# Position from charge sharing at a pixel border: limits and scaling

## Premises and the border result

I put the border between two pixels at $x=0$ and let the photon position be $x$, positive in the right pixel. The $N$ collected electrons form a Gaussian cloud with rms width $\sigma$ per axis. Both pixels integrate their full collected charge. Each adds independent, zero-mean Gaussian noise of rms ENC, in electrons. The event lies far from pixel corners, so the problem is one-dimensional. Until I treat the pitch $p$ explicitly, I take the two pixels to collect the whole cloud.

The right pixel's mean share is the Gaussian integral over $x>0$:

$$\eta=\tfrac12\left[1+\operatorname{erf}\frac{x}{\sqrt2\,\sigma}\right],\qquad x=\sqrt2\,\sigma\,\operatorname{erfinv}(2\eta-1).$$

I estimate $\eta$ as the right amplitude divided by the sum of both. To first order in the noises $n_R,n_L$,

$$\delta\eta=\frac{(1-\eta)n_R-\eta n_L}{N}.$$

At the border $\eta=1/2$, so the rms of $\delta\eta$ is $\mathrm{ENC}/(\sqrt2N)$. The slope there is $d\eta/dx=1/(\sqrt{2\pi}\,\sigma)$. Dividing the first by the second gives

$$\boxed{\Delta x_0=\sqrt\pi\,\sigma\,\nu,\qquad \nu=\mathrm{ENC}/N.}$$

## What dimensional analysis fixes

The lengths are $\Delta x,\sigma,x,p$; ENC and $N$ are counts. Multiplying both amplitudes by a common factor leaves their ratio unchanged, so additive noise enters through $\nu$ alone:

$$\Delta x=\sigma\,F\!\left(\frac{x}{\sigma},\frac{p}{\sigma},\nu\right).$$

The border result is $F(0,\infty,\nu)\to\sqrt\pi\,\nu$ for $\nu\to0$. I now move one argument at a time. The random division of a finite number of electrons will add $N$ as a separate argument later.

## Distance from the border

With $u=x/\sigma$, propagating the noise at general $\eta$ gives

$$\Delta x=\sqrt\pi\,\sigma\nu\,e^{u^2/2}\sqrt{1+\operatorname{erf}^2(u/\sqrt2)}.$$

For small $|u|$, $\operatorname{erf}^2(u/\sqrt2)=2u^2/\pi+O(u^4)$, hence

$$\Delta x=\sqrt\pi\,\sigma\nu\left[1+\left(\tfrac12+\tfrac1\pi\right)u^2+O(u^4)\right].$$

For large positive $u$, I use $1-\operatorname{erf}(u/\sqrt2)\simeq\sqrt{2/\pi}\,e^{-u^2/2}/u$. The square root then gives

$$\Delta x\simeq\sqrt{2\pi}\,\sigma\nu\left[e^{u^2/2}-\frac{1}{\sqrt{2\pi}\,u}\right].$$

The exponential comes from the vanishing slope of $\eta$. I place the edge of the useful band where the smaller mean signal equals the noise:

$$\tfrac12\operatorname{erfc}(u_b/\sqrt2)=\nu.$$

For $\nu\to0$ this becomes

$$u_b^2=2\ln\frac1\nu-\ln\!\left(4\pi\ln\frac1\nu\right)+o(1).$$

Inserting the edge condition into the large-$u$ error gives $\Delta x\simeq\sigma/u_b$ at the edge. Lower noise therefore improves the border error linearly, while it widens the band as the square root of a logarithm.

## Noise from small to large

Here I stay at the border and accept events whose two amplitudes are both positive, so that the inverse error function is defined. Let $a=(n_R-n_L)/N$ and $s=(n_R+n_L)/N$. These are independent Gaussians of variance $2\nu^2$, and $z=2\hat\eta-1=a/(1+s)$. The estimate is

$$\hat x=\sigma\sqrt{\frac\pi2}\left(z+\frac{\pi z^3}{12}+\dots\right).$$

To the required order, $\langle z^2\rangle=2\nu^2(1+6\nu^2)$ and $\langle z^4\rangle=12\nu^4$. The rejected events change these moments by exponentially small amounts as $\nu\to0$. Therefore

$$\Delta x_0=\sqrt\pi\,\sigma\nu\left[1+\frac{6+\pi}{2}\nu^2+O(\nu^4)\right].$$

In the opposite limit the accepted amplitudes are two independent half-normal variables. Their polar angle is uniform over a quarter circle, which gives $\hat\eta$ the density $(2/\pi)/Q$, with $Q=\hat\eta^2+(1-\hat\eta)^2$. Writing $\hat u=\hat x/\sigma$ and averaging over this density,

$$\Delta x_0\to C\sigma,\qquad C^2=\langle\hat u^2\rangle.$$

The numerical integral gives $C=$ 0.876. To get the first correction, I keep the term linear in the mean signal in the Gaussian exponent. It multiplies the density by $1+\sqrt{\pi/8}/(\nu\sqrt Q)$ before normalisation, so

$$\Delta x_0=C\sigma\left[1-\frac{b}{2\nu}+O(\nu^{-2})\right],\qquad b=\sqrt{\frac\pi8}\left[\frac4\pi-\frac{\langle\hat u^2Q^{-1/2}\rangle}{\langle\hat u^2\rangle}\right],$$

with $b=$ 0.102. The saturation is a property of the estimator: the inverse error function returns positions spread over about the assumed cloud width even when the amplitudes carry no position information. The two leading laws meet at $\nu=C/\sqrt\pi=$ 0.494.

## Cloud width against pitch

For finite pitch I let each of the two pixels extend a distance $p$ from the border, and I invert the correspondingly corrected ratio. At $x=0$ the pair collects the fraction $S=\operatorname{erf}(p/\sqrt2\sigma)$. The ratio noise is $\nu/(\sqrt2S)$, and the slope is

$$\frac{d\eta}{dx}=\frac{1-e^{-p^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma S}.$$

The factor $S$ cancels, leaving, to first order in the noise,

$$\Delta x_0=\frac{\sqrt\pi\,\sigma\nu}{1-e^{-p^2/2\sigma^2}}.$$

The two ends are

$$\sigma\ll p:\quad \Delta x_0\simeq\sqrt\pi\,\sigma\nu\left(1+e^{-p^2/2\sigma^2}\right),$$

$$\sigma\gg p:\quad \Delta x_0\simeq\frac{2\sqrt\pi\,\nu\sigma^3}{p^2}\left(1+\frac{p^2}{4\sigma^2}\right).$$

The leading laws cross at $\sigma=p/\sqrt2$. For $\sigma\gg p$, a small shift of the cloud brings charge in at the border and loses nearly as much at the far edge of the same pixel. That cancellation turns the linear law into a cubic one.

## What sets the cloud width

I model a point-like initial cloud whose electrons cross a thickness $d$ in the uniform field $V/d$, separated from the holes. Mobility $\mu$ and diffusivity $D$ are constant and isotropic, with $D=\mu k_BT/q$. The transit time is $d^2/(\mu V)$, so diffusion alone gives

$$\sigma_D=d\sqrt{\frac{2k_BT}{qV}}.$$

For mutual repulsion I keep the cloud an isotropic Gaussian and use its mean field in a medium of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Averaging position times field over the cloud yields $\langle xE_x\rangle=Nq/(24\pi^{3/2}\varepsilon\sigma)$. The variance then obeys

$$\frac{d\sigma^2}{dt}=2D\left(1+\frac{\sigma_C}{\sigma}\right),\qquad \sigma_C=\frac{Nq^2}{24\pi^{3/2}\varepsilon k_BT}.$$

With $y=\sigma/\sigma_C$, integration from zero width gives

$$\frac{y^2}{2}-y+\ln(1+y)=\frac{\sigma_D^2}{2\sigma_C^2}.$$

When diffusion dominates, $\sigma_D\gg\sigma_C$ and $\sigma\simeq\sigma_D+\sigma_C$. When repulsion dominates,

$$\sigma\simeq\sigma_r+\frac{\sigma_r^2}{4\sigma_C},\qquad \sigma_r=\left(\tfrac32\sigma_C\sigma_D^2\right)^{1/3}.$$

The leading widths meet at $\sigma_D=3\sigma_C/2$. At fixed $\nu$, the border error changes from $dV^{-1/2}T^{1/2}$ scaling to $d^{2/3}V^{-1/3}$ scaling. Temperature drops out of the second law because $\sigma_C\propto1/T$ cancels $\sigma_D^2\propto T$.

## Photon energy and electron counting

I set $N=E/w$, with $w$ the photon energy per collected electron. If the electrons are independent draws from the cloud density, their division at the border is binomial and adds variance $1/(4N)$ to $\eta$. Amplitude noise is independent of this division, so

$$\Delta x_{\rm tot}=\sqrt\pi\,\sigma\sqrt{\frac{\mathrm{ENC}^2}{N^2}+\frac1{2N}}.$$

At fixed $\sigma$ the two sides are

$$N\ll2\,\mathrm{ENC}^2:\quad \Delta x_{\rm tot}\simeq\sqrt\pi\,\sigma\frac{\mathrm{ENC}}N\left(1+\frac{N}{4\,\mathrm{ENC}^2}\right),$$

$$N\gg2\,\mathrm{ENC}^2:\quad \Delta x_{\rm tot}\simeq\sigma\sqrt{\frac{\pi}{2N}}\left(1+\frac{\mathrm{ENC}^2}{N}\right).$$

The crossover is $N=2\,\mathrm{ENC}^2$. Including the energy dependence of $\sigma$, the low-energy law is $E^{-1}$. Far above both the counting and repulsion crossovers, $\sigma\propto E^{1/3}$ and the counting error is proportional to $E^{-1/6}$.

## Numbers for the GaAs pixel model

The photon energy is 20 keV and the pitch is 50 µm. For GaAs I use the static dielectric constant 12.87 (300 K; compiled value, Rakita 2019). The remaining inputs are assumed model parameters: temperature 300 K, $w=$ 4.2 eV, noise 100 electrons rms per pixel, thickness 500 µm and bias 300 V. I let the photon deposit its full energy at the entrance face, and I let all electrons reach the pixels.

| Model quantity | Value |
|---|---:|
| Collected electrons $N$ | 4762 |
| Noise ratio $\nu$ | 0.0210 |
| Diffusion width $\sigma_D$ | 6.56 µm |
| Repulsion length $\sigma_C$ | 1.94 µm |
| Cloud width $\sigma$ from the implicit equation | 7.83 µm |
| Border error from amplitude noise | 0.291 µm |
| Border error from electron division | 0.142 µm |
| Combined border error | 0.324 µm |

The amplitude noise exceeds the division noise here. The diffusion-side approximation $\sigma_D+\sigma_C$ gives 8.50 µm for the width. The fractional finite-pitch correction at the border is 1.4 × 10⁻⁹, and the first fractional correction in $\nu$ is 0.0020.

The band edge lies 15.9 µm from the border. Since every pixel has a border on each side, the two half-bands cover a fraction 0.637 of its width along this axis. At the edge the linear formula for amplitude noise gives 3.19 µm. For comparison, assigning every uniformly distributed hit to its pixel centre gives an rms error $p/\sqrt{12}=$ 14.4 µm.

The crossovers, each with the other inputs held fixed, are:

| Change of regime | Location |
|---|---:|
| Linear to cubic law in cloud width | $\sigma=$ 35.4 µm |
| Diffusion to repulsion with rising energy | $E=$ 45.2 keV |
| Diffusion to repulsion with rising bias | $V=$ 1530 V |
| Amplitude noise to division noise with rising energy | $E=$ 84 keV |

The setting lies on the low side of all four. The two energy crossovers are less than a factor of two apart, so this model has no wide energy interval in which repulsion dominates the width while amplitude noise still dominates the error. Around the setting, lowering ENC reduces the larger error term in direct proportion; once ENC falls below $\sqrt{N/2}=$ 48.8 electrons, electron division becomes the larger term.

Photon energy $E$ is varied in the plot of the border error and its two contributions, with the cloud width recalculated at each energy and ENC = 100 electrons, $w=$ 4.2 eV, $d=$ 500 µm, $V=$ 300 V, $T=$ 300 K and $\varepsilon_r=$ 12.87 held fixed. The amplitude-noise error falls faster than the division error, and the two cross at 84 keV. The combined error falls throughout the plotted range and approaches the larger contribution on either side of the crossing.

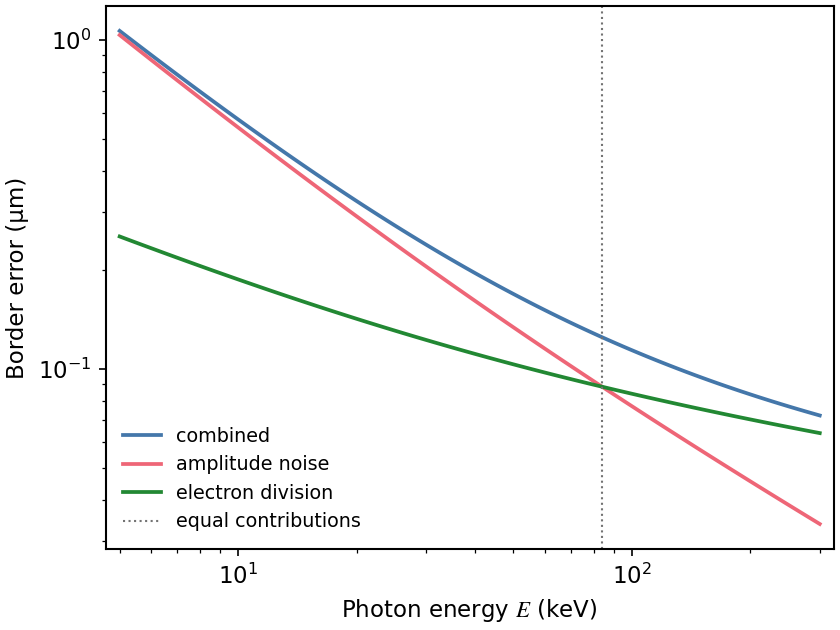

